COMMENTS ON THE FOURTH-POWER LIFETIME OF A METAL FILAMENT

The result under comment: a long filament of radius r, with isotropic boundary energy γ and atoms that move along its boundary, necks fastest at the wavelength λ* = 2√2 πr. The amplitude of this pattern grows e-fold in the time τ = 4r⁴/B, with B = DₛγΩ²νₛ/(kT).

Conventions: Dₛ is the surface-diffusion coefficient, Ω the atomic volume, νₛ the number of surface atoms per area, k the Boltzmann constant and T the temperature. The curvature κ is the sum of the two principal curvatures, positive where the metal is convex, so a straight cylinder has κ = 1/r. The normal velocity v is positive where metal is gained. The axial wavenumber is q = 2π/λ, and x = qr. Temperature, γ, Dₛ and νₛ are uniform.

COMMENT 1. Beside the coefficient B: why Ω is squared

Problem. Derive v = B∇ₛ²κ, where ∇ₛ² is the Laplacian on the surface, and find where each factor Ω comes from.

Solution. Move a small patch of boundary outward by δn. Its two sides stretch by the factors 1 + δn/R₁ and 1 + δn/R₂, where R₁ and R₂ are the principal radii. To first order the area grows by κ δn per unit area, which is κ per unit of added volume. One added atom brings the volume Ω and therefore costs the energy γκΩ. The chemical potential is

μ = μ₀ + γΩκ.

By the Einstein relation an atom drifts with the mean velocity −(Dₛ/kT)∇ₛμ. With νₛ atoms per area the flux, in atoms per length and time, is

J = −(Dₛνₛ/kT)∇ₛμ.

Where the flux converges, −∇ₛ·J atoms arrive per area and time, and each raises the boundary by its volume:

v = −Ω∇ₛ·J = (DₛγΩ²νₛ/kT)∇ₛ²κ = B∇ₛ²κ.

One Ω turns curvature into energy per atom; the other turns arriving atoms into volume. B has the unit m⁴/s.

Dₛ and νₛ must count the same atoms. If a fraction c of the surface atoms is mobile with coefficient Dₘ, the flux contains cνₛDₘ. Then either Dₛ = cDₘ goes with νₛ, or Dₘ goes with cνₛ.

COMMENT 2. Beside the ansatz of round necks: what happens to the other shapes

Problem. Give the boundary the shape R = r + δ with δ = a cos(mθ) cos(qz), a ≪ r and m = 0, 1, 2, … Find the growth rate σ for every m.

Solution. The area is the integral over θ and z of

√(R²(1 + R_z²) + R_θ²),

where subscripts mark derivatives. To second order in δ the integrand is r + δ + rδ_z²/2 + δ_θ²/(2r). Its variation with respect to δ is 1 − rδ_zz − δ_θθ/r. The volume changes by R per unit of δ, and κ is area change over volume change:

κ = (1 − rδ_zz − δ_θθ/r)/(r + δ) ≈ 1/r − δ/r² − δ_θθ/r² − δ_zz.

The term −δ/r² has the destabilising sign: a neck has a smaller radius, hence a larger hoop curvature, and it sends atoms away. For the chosen shape

κ − 1/r = (m² + x² − 1)δ/r².

The constant 1/r has no gradient, so the Laplacian of the unperturbed cylinder suffices at first order. It multiplies δ by −(m² + x²)/r². With v = ∂δ/∂t,

σ = (B/r⁴)(m² + x²)(1 − m² − x²).

For m ≥ 1 the last factor is zero or negative, so no such shape grows. For m = 0,

σ = (B/r⁴)x²(1 − x²),

which is positive for 0 < x < 1, that is, for λ > 2πr.

COMMENT 3. Beside the maximum: why the longest wave does not win

Problem. Find the fastest wave. Then recover the growth rate from an energy balance that shows what holds the long waves back.

Solution. Put u = x². Then u(1 − u) = 1/4 − (u − 1/2)², with its maximum 1/4 at u = 1/2. Hence x = 1/√2 and

λ* = 2πr/x = 2√2 πr,  σ* = B/(4r⁴),  τ = 1/σ* = 4r⁴/B.

For the energy balance, hold the volume fixed. The shape R = r₀ + a cos qz has the mean square radius r₀² + a²/2 = r², so r₀ ≈ r − a²/(4r). The area per length changes by

2π(r₀ − r + rq²a²/4) = (πa²/2r)(x² − 1).

The energy released per length and time is therefore πγaȧ(1 − x²)/r, with ȧ = da/dt. For given a and ȧ it is largest as x → 0, so energy alone would favour the longest wave.

Transport sets the price. Conservation, ∂δ/∂t = −Ω∂J/∂z, gives J = −(ȧ/Ωq) sin qz. Drift dissipates kTJ²/(Dₛνₛ) per area. Averaged along z and multiplied by the circumference, this is

2πr · (kT/Dₛνₛ) · ȧ²/(2Ω²q²) = πrγȧ²/(Bq²).

Equating release and dissipation gives ȧ/a = Bq²(1 − x²)/r² = (B/r⁴)x²(1 − x²), the rate of Comment 2. The factor x² is the cost of carrying atoms over a long wave.

The energy factor 1 − x² falls with x while the transport factor x² rises; they are plotted with their product, the scaled growth rate σr⁴/B of round necks (m = 0). The product vanishes at x = 0 and at x = 1, and it peaks where the two factors are equal, at x = 1/√2.

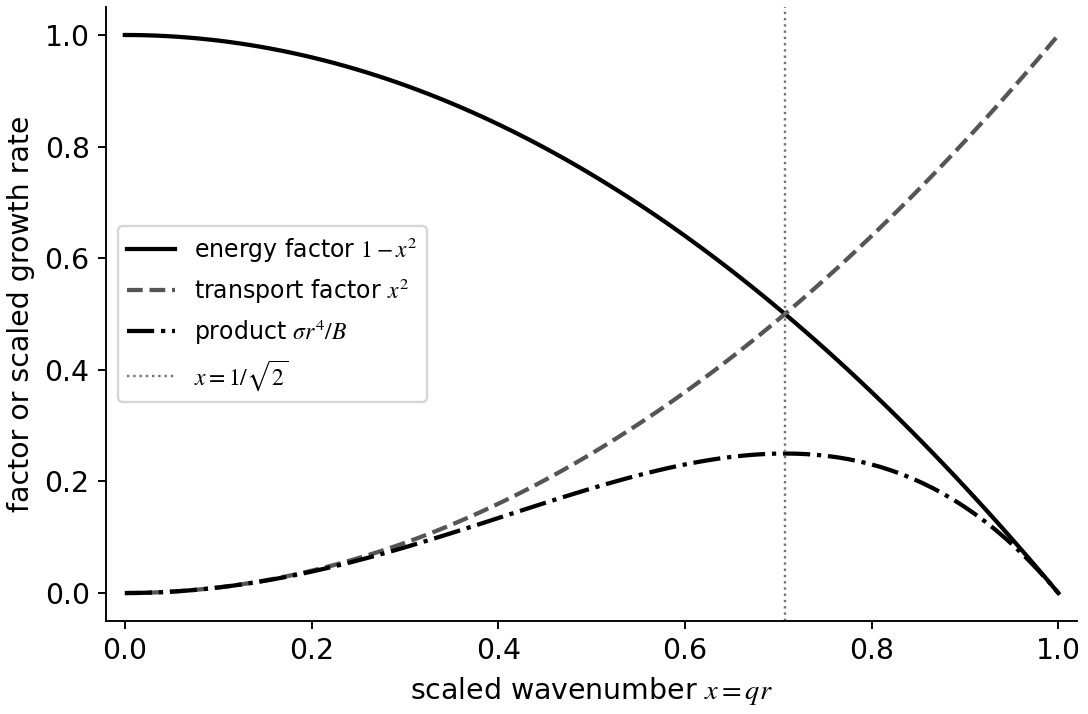

COMMENT 4. Beside the word “lifetime”: what τ measures and why r⁴ survives

Problem. Relate τ to the time of rupture. Decide whether the fourth power depends on the linear approximation.

Solution. τ is an e-folding time. If the fastest wave starts with amplitude a₀, the linear law extrapolated to a = r gives

tₓ = τ ln(r/a₀).

At fixed a₀/r this scales as r⁴. At fixed a₀ the local exponent is

d ln tₓ/d ln r = 4 + 1/ln(r/a₀),

which exceeds 4 for a₀ < r.

The full equation v = B∇ₛ²κ settles the second question. Measure lengths in units of r and times in units of r⁴/B. Then v carries the factor B/r³, κ the factor 1/r and ∇ₛ² the factor 1/r². Both sides carry B/r³, and the scaled equation contains no parameter. Two filaments of geometrically similar starting shape, with similar ends, therefore run through the same sequence of shapes. If they rupture, they do so at

t = C r⁴/B,

where C depends on the scaled shape and end conditions. The fourth power holds at finite amplitude too; the linear extrapolation merely estimates C as 4 ln(r/a₀).

COMMENT 5. Beside the word “long”: a filament between two electrodes

Problem. A filament of length L ends on flat electrodes at z = 0 and z = L. It meets them at right angles, and no atoms cross the ends. Which waves are allowed, and how close do they come to σ*?

Solution. The right angle requires δ_z = 0, and zero flux requires κ_z = 0. Both hold for δ = a cos(nπz/L) with n = 1, 2, 3, …, so

xₙ = nπr/L,  λₙ = 2L/n.

The uniform shift n = 0 is excluded because it changes the volume. If L ≤ πr, every xₙ is at least 1 and no neck grows. For a longer filament the rate relative to the peak is

σₙ/σ* = 4xₙ²(1 − xₙ²) = 1 − (1 − 2xₙ²)².

This rises up to x = 1/√2 and falls beyond it. The fastest allowed wave is therefore one of the two neighbours of that point.

COMMENT 6. Beside the symbol γ: an Ag filament in GeS₂

Problem. An Ag filament of radius 2 nm crosses a GeS₂ layer of thickness 40 nm at 300 K, with the end conditions of Comment 5. Treat it as a model system with these assumed parameters: interface energy γᵢ = 0.5 J/m², interface diffusion coefficient Dᵢ = 10⁻¹⁸ m²/s, atomic volume Ω = 0.017 nm³, interface atom density νᵢ = 15 nm⁻², and starting amplitude a₀ = 0.2 nm for each wave. The glass yields at uniform pressure without storing or dissipating energy, and no Ag dissolves in it.
(a) What replaces B?
(b) Find λ*, τ and the fastest allowed wave.
(c) Estimate the lifetime and its sensitivity to r.
(d) Which radius gives τ = 3600 s?

Solution.
(a) In Comment 1, γ entered as the energy of newly made boundary. Here that boundary separates Ag from GeS₂, so γᵢ takes its place. The atoms also move along this interface, so Dₛ and νₛ must be replaced with it:

Bᵢ = DᵢγᵢΩ²νᵢ/(kT) = 0.523 nm⁴/s.

The wavelength λ* contains no γ and stays as it was. The time constant changes by the factor

τᵢ/τₛ = (γₛDₛνₛ)/(γᵢDᵢνᵢ).

With an assumed free-surface energy γₛ = 1.2 J/m² and equal D and ν, the embedded filament has 2.40 times the time constant of the free one. An interface diffusion coefficient larger than Dₛ by this same factor would cancel the gain. Replacing γ alone is thus justified if Dν is the same at both boundaries.

(b) The long-filament formulas give

λ* = 17.8 nm,  τ = 4r⁴/Bᵢ = 122 s.

The allowed waves next to the peak are n = 4 with x₄ = 0.628 and n = 5 with x₅ = 0.785. Their relative rates σₙ/σ* are 0.956 and 0.945. The wave n = 4 is the fastest, with wavelength 20 nm and time constant 128 s.

(c) Linear extrapolation gives the lifetime

(128 s) · ln(r/a₀) = 295 s.

By then the wave n = 4 leads n = 5 by a factor of 1.025 in amplitude, given equal starts. If n = 5 starts larger than n = 4 by more than this factor, it is still ahead at that time. In this model the starting roughness can therefore decide where the necks form.

The long-filament time constant scales as r⁴. A filament thinner by 10 % has a long-filament time constant of 0.656 times the original. Its fastest allowed wave is n = 5. With L and a₀ unchanged, the same extrapolation gives it a lifetime of 176 s, which is 0.598 times the original.

(d) Solving τ = 4r⁴/Bᵢ for the radius gives

r = (Bᵢτ/4)^(1/4) = 4.66 nm.

The layer thickness is unchanged, so Comment 5 must be applied again. Now n = 2 is the fastest allowed wave, with σ₂/σ* = 0.995. Its time constant is 3620 s, which meets the target.